# How the Ising critical temperature depends on dimension

**Premises.** Ising spins $s_i=\pm1$ sit on the hypercubic lattice in $d$ dimensions, with $q=2d$ neighbours each, zero field and energy $-J\sum_{\langle ij\rangle}s_is_j$, $J>0$. Put $v=\tanh(J/kT)$, $\varepsilon=1/q$, $C_{ij}=\langle s_is_j\rangle$ and $\chi=\sum_jC_{0j}$. The critical point is taken as the zero of $1/\chi$ reached from high temperature. It is expanded formally in $\varepsilon$, with $v$ of order $\varepsilon$. The goal is

$$\frac{kT_c}{qJ}=1-\frac1q-\frac4{3q^2}-\frac{13}{3q^3}-\frac{c_4}{q^4}-\dots$$

with $c_4$ determined as well.

## Step 1. Split $1/\chi$ into blocks

For a finite graph $g$ with $|V|$ sites, let $u$ solve $Cu=\mathbf 1$, and define $F(g)=\sum_iu_i$ and $f(g)=F(g)-|V|$. On a periodic lattice of $N$ sites $u_i=1/\chi$, so

$$\frac1\chi=1+\frac{f(\text{lattice})}{N}.$$

> **Predict:** two graphs $g_1,g_2$ share one site $c$. How does $f$ combine?

Given $s_c$, the two sides are independent. By spin-flip symmetry $C_{ab}=C_{ac}C_{cb}$ for $a\in g_1$, $b\in g_2$, and correlations inside each part are unchanged by the other. Extend the solutions $u_1,u_2$ by zero and try $u=u_1+u_2-\delta_c$. For $a\in g_1$,

$$(Cu)_a=1+C_{ac}\cdot1-C_{ac}=1,$$

and likewise in $g_2$. Hence $F=F_1+F_2-1$, and $f$ is additive. It is also additive for disconnected graphs.

Define weights by $f(g)=\sum_{g'\subseteq g}\varphi(g')$, summed over nonempty bond sets. Inverting gives $\varphi(g)$ as an alternating sum of $f$ over subgraphs. Two facts follow.

- If $g$ splits at a site, additivity makes the alternating sum cancel. So $\varphi\neq0$ requires a *block*: a single bond, or a graph that no single site disconnects.
- Give each bond its own $v_b$. Setting one $v_b=0$ deletes that bond, and the alternating sum cancels in pairs. So $\varphi(g)$ is divisible by $\prod_bv_b$, and is $O(v^e)$ for $e$ bonds.

## Step 2. Weigh bonds and cycles

For one bond, $F=2/(1+v)$, so $\varphi=-2v/(1+v)$. There are $q/2$ bonds per site.

Since each Boltzmann factor is proportional to $1+v\,s_is_j$, $C_{ij}$ is a ratio: subgraphs with odd degree exactly at $i,j$ over subgraphs with all degrees even, each weighted by $v$ to its number of bonds. On an $n$-cycle this gives $C_r=(v^r+v^{n-r})/(1+v^n)$. Its row sum is

$$\frac{(1+v)(1-v^n)}{(1-v)(1+v^n)}.$$

$F$ is $n$ divided by this row sum. Subtracting $n$ sites and $n$ bond weights leaves

$$\varphi_n=\frac{2n\,v^n(1-v)}{(1+v)(1-v^n)}.$$

Let $u_n$ count the oriented $n$-cycles starting at a given site. There are $u_n/(2n)$ cycles per site, so the factor $2n$ cancels.

## Step 3. Decide which blocks matter

> **Predict:** a block has $e$ bonds along $k$ different axes. At what order in $1/q$ does it enter?

It has $O(q^k)$ placements per site, so it enters at order $q^{k-e}$. A plane perpendicular to an axis and cutting one of its bonds separates the block's sites. A block with more than one bond has no bridge, so each axis carries at least two bonds and $e\ge2k$.

A non-cycle block contains two sites joined by three disjoint paths. These sites differ in some coordinate, whose axis then carries at least three bonds, so $e\ge2k+1$.

Keep $e-k\le4$. Cycles on this lattice have even length, so the cycles needed have $e=4$, $e=6$, and $e=8$ with $k=4$. Non-cycles need $e\le7$. Their three paths have lengths of equal parity, at most one of them 1. Lengths $(2,2,2)$ would need two sites with three common neighbours, but two sites have at most two. What remains is $(1,3,3)$: two squares sharing a bond, with $k=3$.

## Step 4. Count them

**Squares.** The steps are $x,y,\bar x,\bar y$, where a bar reverses a step. There are $q$ choices for $x$ and $q-2$ for $y$: $u_4=q(q-2)$.

**Hexagons.** With three axes, each of the six steps $\pm1,\pm2,\pm3$ occurs once, and no opposite pair may be cyclically adjacent. Inclusion–exclusion over $j$ glued pairs gives

$$\sum_{j=0}^{3}(-1)^j\binom3j2^j(5-j)!=32$$

cyclic orders, each with 6 starting points. With two axes, avoiding adjacent opposites forces $x,x,y,\bar x,\bar x,\bar y$, a $1\times2$ rectangle. There are $d(d-1)$ of these per site, each giving 12 oriented starts. Thus

$$u_6=6\cdot32\binom d3+12d(d-1)=4q^3-21q^2+26q.$$

**Octagons.** The same sum for four pairs, $\sum_j(-1)^j\binom4j2^j(7-j)!$, gives 1488 cyclic orders. Some still close early, as two squares $x,y,\bar x,\bar y$ followed by $z,w,\bar z,\bar w$. There are 3 ways to pair the axes and 8 orders for each square, hence 192 bad orders. The cut is unique, because shifting it leaves an unpaired step. This leaves 1296 orders with 8 starts each, so the $\binom d4$ choices of axes give $u_8=27q^4+O(q^3)$.

**Double squares.** There are $d$ shared bonds per site and $2(d-1)(d-2)$ pairs of sides on different axes, so the count is $q^3/4+O(q^2)$.

## Step 5. Weigh the double square

Let $A,B$ end the shared bond, with outer paths $A,1,2,B$ and $A,1',2',B$. The even subgraphs are the empty one, two squares and the outer hexagon, so $Z=1+2v^4+v^6$. Combining each with a path between the chosen sites, and cancelling doubled bonds, gives numerators $N_{ij}=ZC_{ij}$:

- $N_{AB}=v+2v^3+v^7$
- $N_{1A}=N_{12}=v+v^3+2v^5$
- $N_{1B}=2v^2+v^4+v^6$
- $N_{11'}=v^2+3v^4$
- $N_{12'}=3v^3+v^5$

By symmetry $u$ equals $x$ on $A,B$ and $y$ on the other four sites. With

$$P=Z+N_{AB},\quad R=N_{1A}+N_{1B},\quad S=Z+N_{12}+N_{11'}+N_{12'},$$

the equations $Px+2Ry=Z$ and $Rx+Sy=Z$ give

$$F=2x+4y=\frac{Z(4P+2S-8R)}{PS-2R^2}=\frac{2Z(3-v-v^2+2v^3)}{(1+v)(1+v+v^2)(1+v^3)^2}.$$

> **Predict:** which smaller blocks must be subtracted?

Subtract 6 sites, 7 bonds, 2 squares and 1 hexagon. All powers below $v^7$ cancel, leaving $\varphi=-8v^7+O(v^8)$. Per site this contributes $-2q^3v^7$ at leading order.

## Step 6. Solve for the critical point

Multiplying $1/\chi$ by $1+v$ and collecting terms,

$$\frac{1+v}{\chi}=1-(q-1)v+L,$$

$$L=(1-v)\left[(q^2-2q)v^4+(4q^3-21q^2+26q)v^6\right]+27q^4v^8-2q^3v^7+O(\varepsilon^5).$$

The critical condition is $(q-1)v=1+L$. Since $L=\varepsilon^2+O(\varepsilon^3)$,

$$v=\varepsilon\,\frac{1+\varepsilon^2+O(\varepsilon^3)}{1-\varepsilon}=\varepsilon(1+\varepsilon+2\varepsilon^2+O(\varepsilon^3)).$$

Inserting this in $L$:

- squares give $\varepsilon^2+\varepsilon^3+3\varepsilon^4$;
- hexagons give $4\varepsilon^3-\varepsilon^4$;
- octagons give $27\varepsilon^4$;
- double squares give $-2\varepsilon^4$.

So $L=\varepsilon^2+5\varepsilon^3+27\varepsilon^4+O(\varepsilon^5)$, and

$$\frac{\varepsilon}{v}=\frac{1-\varepsilon}{1+L}=1-\varepsilon-\varepsilon^2-4\varepsilon^3-21\varepsilon^4+O(\varepsilon^5).$$

Now convert to temperature with $1/\operatorname{artanh}v=1/v-v/3-4v^3/45+O(v^5)$:

$$\frac{kT_c}{qJ}=\frac{\varepsilon}{v}-\frac{\varepsilon v}{3}-\frac{4\varepsilon v^3}{45}+O(\varepsilon^6).$$

Here $\varepsilon v=\varepsilon^2+\varepsilon^3+2\varepsilon^4+O(\varepsilon^5)$ and $\varepsilon v^3=\varepsilon^4+O(\varepsilon^5)$. Therefore

$$\boxed{\frac{kT_c}{qJ}=1-\frac1q-\frac4{3q^2}-\frac{13}{3q^3}-\frac{c_4}{q^4}+O(q^{-5})}$$

with $c_4=21+\frac23+\frac4{45}$, that is $c_4=$ 979$/45$.

Setting $L=0$ leaves the single-bond blocks, which give the Bethe value $1-\varepsilon-\varepsilon^2/3+O(\varepsilon^3)$. It agrees with the result through $1/q$. Squares supply the missing $-1/q^2$.

## Step 7. Test the series at $d=2$

On the square lattice, Kramers–Wannier duality maps $v$ to $(1-v)/(1+v)$. With a single transition, as in Onsager's solution, the critical point is the fixed point $v=\sqrt2-1$, so

$$\frac{kT_c}{J}=\frac{2}{\ln(1+\sqrt2)},$$

which equals 2.269.

> **Predict:** will each further term at $q=4$ bring the sum closer to this value?

| Highest power of $1/q$ | Size of last term in $kT_c/J$ | Partial sum for $kT_c/J$ | Sum minus exact value |
|---|---|---|---|
| 0 | 4.000 | 4.000 | 1.731 |
| 1 | 1.000 | 3.000 | 0.731 |
| 2 | 0.3333 | 2.667 | 0.397 |
| 3 | 0.2708 | 2.396 | 0.127 |
| 4 | 0.3399 | 2.056 | -0.213 |

The corrections shrink through third order, and the sum approaches the exact value from above. The fourth term is larger than the third. It carries the sum past the exact value and leaves a larger error than before. At $d=2$ the expansion therefore stops improving after third order: among these five truncations, the one ending at $1/q^3$ is closest, with $kT_c/J=$ 2.396 against 2.269.

$1/q$, treated as continuous, runs along the horizontal axis, and the curves show the five partial sums for $kT_c/(qJ)$. They merge as $1/q\to0$ and fan out as the dimension falls. At $1/q=1/4$ the exact square-lattice value lies between the third- and fourth-order curves, closer to the third.

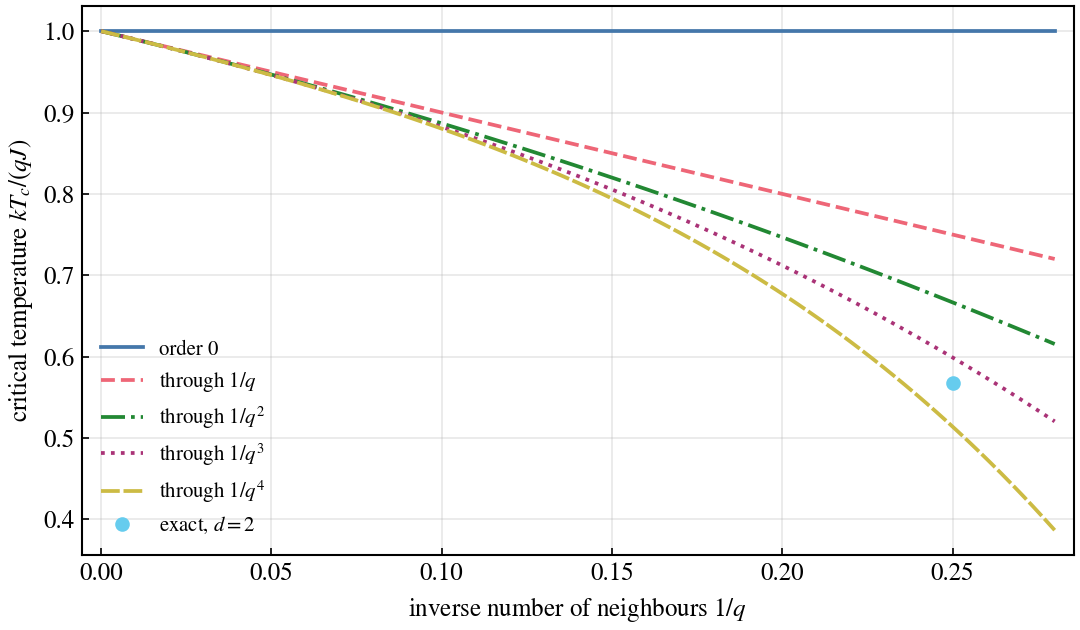

